# Ruthenium tetroxide above a ceric nitrate slurry: the assumption of fixed potential and pH

## Problem

Polishing dissolves ruthenium metal into a ceric nitrate slurry prepared at pH 1. The dissolved metal, of total concentration $C_T$, is shared among $\mathrm{RuO_4}$, its acid-dissociated form $\mathrm{HRuO_5^-}$ and perruthenate, $\mathrm{RuO_4^-}$.

(a) Derive the vapour pressure $p$ of $\mathrm{RuO_4}$. Show where one assumes that the slurry is a reservoir of fixed potential and pH.

(b) Drop this assumption and find the relative correction to first order in $C_T$.

(c) Bound the correction at finite $C_T$.

(d) Evaluate it for a model ceric nitrate solution.

Use these premises.

- The metal dissolves irreversibly. The solutes are in equilibrium with one another and with an ideal vapour at temperature $T$. No solid oxide forms, and the vapour's share of the ruthenium is left out of the balances.
- Activity coefficients and the activity of water are constant and are absorbed into the equilibrium constants and formal potentials. Potentials are reduction potentials on a common scale.
- With $h=[\mathrm{H^+}]$ and $c^\circ=1\ \mathrm{mol\,L^{-1}}$, $\mathrm{pH}=-\log_{10}(h/c^\circ)$ and $\mathrm{p}K_a=-\log_{10}(K_a/c^\circ)$. The acid is strong and unbuffered, and hydroxide is left out of the balances.
- Ce(IV)/Ce(III) is a one-electron couple that exchanges no protons. Cerium and ruthenium take part in no other redox reactions than those with each other.

## Solution

### (a) The vapour pressure and the reservoir assumption

Write $n=[\mathrm{RuO_4}]$, $a=[\mathrm{HRuO_5^-}]$ and $m=[\mathrm{RuO_4^-}]$. The two equilibria are

$$\mathrm{RuO_4+H_2O\rightleftharpoons HRuO_5^-+H^+},\qquad \mathrm{RuO_4+e^-\rightleftharpoons RuO_4^-}.$$

The first has the acid constant $K_a$ and the second the formal potential $E_0$. At solution potential $E$, the law of mass action and the Nernst equation give

$$x\equiv\frac an=\frac{K_a}{h},\qquad y\equiv\frac mn=\exp\frac{(E_0-E)F}{RT},$$

where $F$ is the Faraday constant and $R$ the gas constant. The mass balance $C_T=n+a+m$ makes the volatile fraction

$$f\equiv\frac{n}{C_T}=\frac1{1+x+y}.$$

Henry's law is taken in the form $p=k_Hn$, so that $k_H$ is a pressure per concentration. Then

$$p=k_HfC_T=\frac{k_HC_T}{1+10^{\mathrm{pH}-\mathrm{p}K_a}+10^{(E_0-E)F/(RT\ln10)}}.\tag{1}$$

The cerium couple, of formal potential $E_{\mathrm{Ce}}$, is at the same potential:

$$E=E_{\mathrm{Ce}}+\frac{RT}{F}\ln\frac{[\mathrm{Ce^{IV}}]}{[\mathrm{Ce^{III}}]}.$$

Hence

$$y=K\,\frac{[\mathrm{Ce^{III}}]}{[\mathrm{Ce^{IV}}]},\qquad K=\exp\frac{(E_0-E_{\mathrm{Ce}})F}{RT}.\tag{2}$$

**The assumption enters when $x$ and $y$ in the mass balance are treated as known constants.** Equation (1) contains the potential and pH of the liquid that already holds the ruthenium. The reservoir assumption replaces them by the values for the slurry as prepared, marked by the subscript i. If that slurry has Ce(IV) concentration $c_4$, Ce(III) concentration $c_3$ and proton concentration $h_i$, then

$$x_i=\frac{K_a}{h_i},\qquad y_i=K\frac{c_3}{c_4},\qquad f_i=\frac1{1+x_i+y_i}.$$

The reservoir prediction, $p_r=k_Hf_iC_T$, is proportional to $C_T$.

### (b) The first correction

Without a reservoir, conservation of atoms and charge determines $E$ and the pH. The three species form by the reactions

$$\mathrm{Ru+8\,Ce^{4+}+4\,H_2O\to RuO_4+8\,Ce^{3+}+8\,H^+},$$

$$\mathrm{Ru+8\,Ce^{4+}+5\,H_2O\to HRuO_5^-+8\,Ce^{3+}+9\,H^+},$$

$$\mathrm{Ru+7\,Ce^{4+}+4\,H_2O\to RuO_4^-+7\,Ce^{3+}+8\,H^+}.$$

Per unit volume, the amount of cerium reduced is $w=8n+8a+7m=8C_T-m$, and the amount of protons released is $8n+9a+8m=8C_T+a$. Insert $a=xfC_T$ and $m=yfC_T$, and use $x=K_a/h$ and (2):

$$x=\frac{K_a}{h_i+(8+xf)C_T},\qquad y=K\,\frac{c_3+(8-yf)C_T}{c_4-(8-yf)C_T}.\tag{3}$$

With $f=1/(1+x+y)$, these are two equations for $x$ and $y$. Put $\delta x=x-x_i$ and $\delta y=y-y_i$. Since $1/f-1/f_i=\delta x+\delta y$, the relative correction to the pressure is

$$\Delta\equiv\frac{p}{p_r}-1=\frac{f}{f_i}-1=-f\,(\delta x+\delta y).\tag{4}$$

On the right of (3), the products $xf$ and $yf$ are multiplied by $C_T$, so to first order they take their initial values. Expansion gives

$$\delta x=-\frac{x_i(8+x_if_i)}{h_i}\,C_T+O(C_T^2),$$

$$\delta y=\frac{K(c_3+c_4)(8-y_if_i)}{c_4^2}\,C_T+O(C_T^2).$$

Both shifts are of first order, so $f$ may be replaced by $f_i$ in (4). The result is $p=p_r\,[1+\Delta_1+O(C_T^2)]$, with

$$\boxed{\Delta_1=f_iC_T\left[\frac{x_i(8+x_if_i)}{h_i}-\frac{K(c_3+c_4)(8-y_if_i)}{c_4^2}\right]}\tag{5}$$

The first term, the acid term, raises the pressure: the released protons convert $\mathrm{HRuO_5^-}$ into $\mathrm{RuO_4}$. The second, the redox term, lowers it: the reduction of cerium lowers $E$ and moves ruthenium into perruthenate. Equation (5) stays finite as $c_3\to0$, although the initial potential $E_i$ diverges in that limit.

### (c) A bound at finite loading

Define $u=8C_T/c_4$, the fraction of the Ce(IV) needed to bring all the dissolved ruthenium to oxidation state VIII, and take $0<u<1$.

The first of equations (3) gives $0<x<x_i$, so $-x_i<\delta x<0$. The second has the form $y=K(c_3+w)/(c_4-w)$, which increases with $w$. Because $0<yf<1$, we have $0<w<8C_T=uc_4$, and therefore

$$0<\delta y<K\left[\frac{c_3+uc_4}{c_4(1-u)}-\frac{c_3}{c_4}\right]=K\left(1+\frac{c_3}{c_4}\right)\frac{u}{1-u}\equiv B.$$

With $0<f<1$, equation (4) yields

$$-B<\Delta<x_i.\tag{6}$$

For $x_i,y_i\ll1$, the redox term of (5) reduces to $-K(1+c_3/c_4)\,u$. The lower bound is this term multiplied by $1/(1-u)$.

### (d) Size in ceric nitrate at pH 1

Take $T=$ 298 K. The following round values are assumed, and all the results below belong to this model solution. Concentrations are in mol m⁻³, which equals mmol L⁻¹.

| Assumed parameter | Value |
|---|---|
| $c_4$ | 100 mol m⁻³ |
| $c_3$ | 10 mol m⁻³ |
| $E_{\mathrm{Ce}}$ | 1.5 V |
| $E_0$ | 1.0 V |
| $\mathrm{p}K_a$ | 11 |
| $k_H$ | 10 Pa m³ mol⁻¹ |

They give $E_i=$ 1.559 V, $K=$ 3.50 × 10⁻⁹, $x_i=$ 1.00 × 10⁻¹⁰ and $y_i=$ 3.50 × 10⁻¹⁰. The two anions together hold a fraction $1-f_i=$ 4.50 × 10⁻¹⁰ of the ruthenium.

At a loading $C_T=$ 1 mol m⁻³, the reservoir prediction is $p_r=$ 10 Pa. The acid term of (5) is 8.00 × 10⁻¹² and the redox term is −3.08 × 10⁻¹⁰. The redox term is the larger in magnitude, and the pressure falls: $\Delta_1=$ −3.00 × 10⁻¹⁰.

The next table compares (5) with the value of $\Delta$ from the numerical solution of (3) and with the lower bound in (6). The shift of potential follows from $E-E_i=-(RT/F)\ln(y/y_i)$.

| $C_T$ (mol m⁻³) | $u$ | $E-E_i$ (mV) | $\Delta_1$ | $\Delta$ | $-B$ |
|---|---|---|---|---|---|
| 0.1 | 0.00800 | −2.18 | −3.00 × 10⁻¹¹ | −3.02 × 10⁻¹¹ | −3.10 × 10⁻¹¹ |
| 1 | 0.0800 | −17.2 | −3.00 × 10⁻¹⁰ | −3.27 × 10⁻¹⁰ | −3.35 × 10⁻¹⁰ |
| 10 | 0.800 | −97.8 | −3.00 × 10⁻⁹ | −1.54 × 10⁻⁸ | −1.54 × 10⁻⁸ |

The ratio $\Delta/\Delta_1$ is 1.01, 1.09 and 5.12 in the three rows, so the first-order formula increasingly underestimates the fall as the oxidiser is used up. Since $B$ increases with $u$, equation (6) still guarantees $|\Delta|<$ 3.81 × 10⁻⁷ for every loading up to $u=$ 0.99.

The plot below shows the relative fall of the pressure, $-\Delta$, together with its first-order value $-\Delta_1$ and the bound $B$, for the model solution at loadings up to $u=$ 0.99. The first-order formula holds only while little of the Ce(IV) is consumed, and it misses the steep rise as $C_T$ approaches $c_4/8=$ 12.5 mol m⁻³. The bound lies just above $-\Delta$ over the whole range, so that the two curves almost coincide, because the redox shift $\delta y$ far outweighs the acid shift $\delta x$.

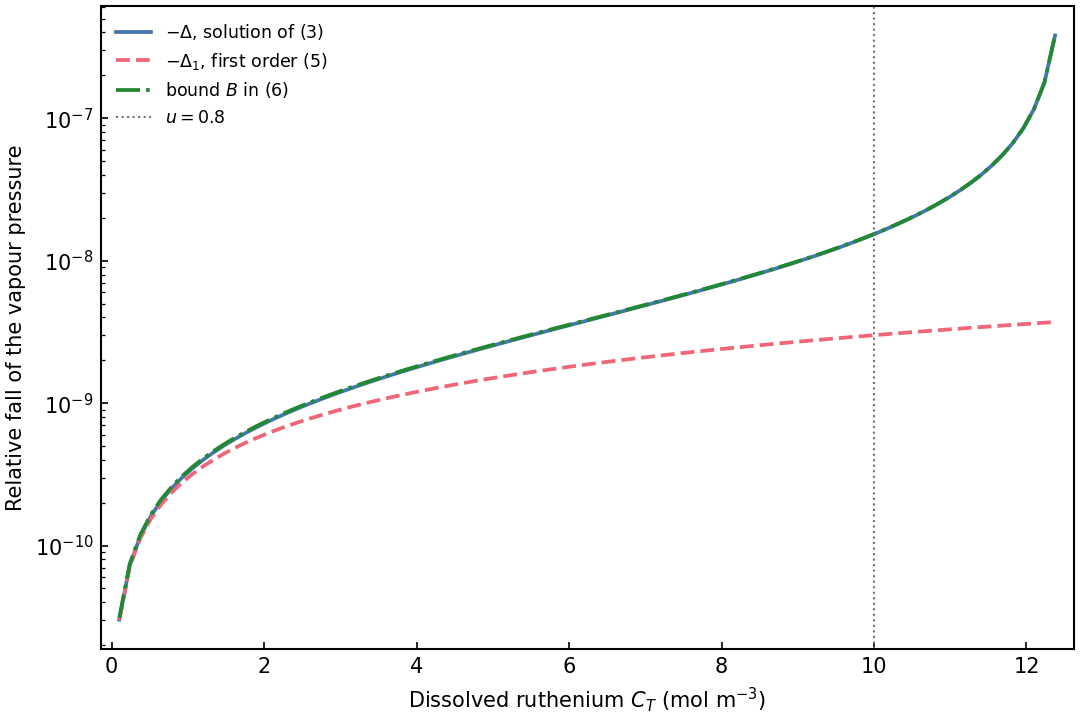

The potential and pH themselves do shift. At $C_T=$ 1 mol m⁻³ the pH drops to 0.967, the potential drops by 17.2 mV, and the ratio $y$ of perruthenate to tetroxide grows by a factor of 1.96. The response of the pressure follows by differentiating (1) at fixed $C_T$:

$$\frac{\partial\ln p}{\partial E}=\frac{F}{RT}\,yf,\qquad \frac{\partial\ln p}{\partial\,\mathrm{pH}}=-xf\ln10.$$

Each sensitivity is proportional to the fraction of the ruthenium in the corresponding anion, and at this loading those fractions are $yf=$ 6.85 × 10⁻¹⁰ and $xf=$ 9.26 × 10⁻¹¹.

**Answer.** At $C_T=$ 1 mol m⁻³ in the model solution, dropping the reservoir assumption nearly doubles the perruthenate concentration but lowers the vapour pressure by a fraction of just 3.27 × 10⁻¹⁰, for which the first-order formula (5) gives 3.00 × 10⁻¹⁰. The pressure equals $k_HC_T$ to within a relative difference of 7.77 × 10⁻¹⁰.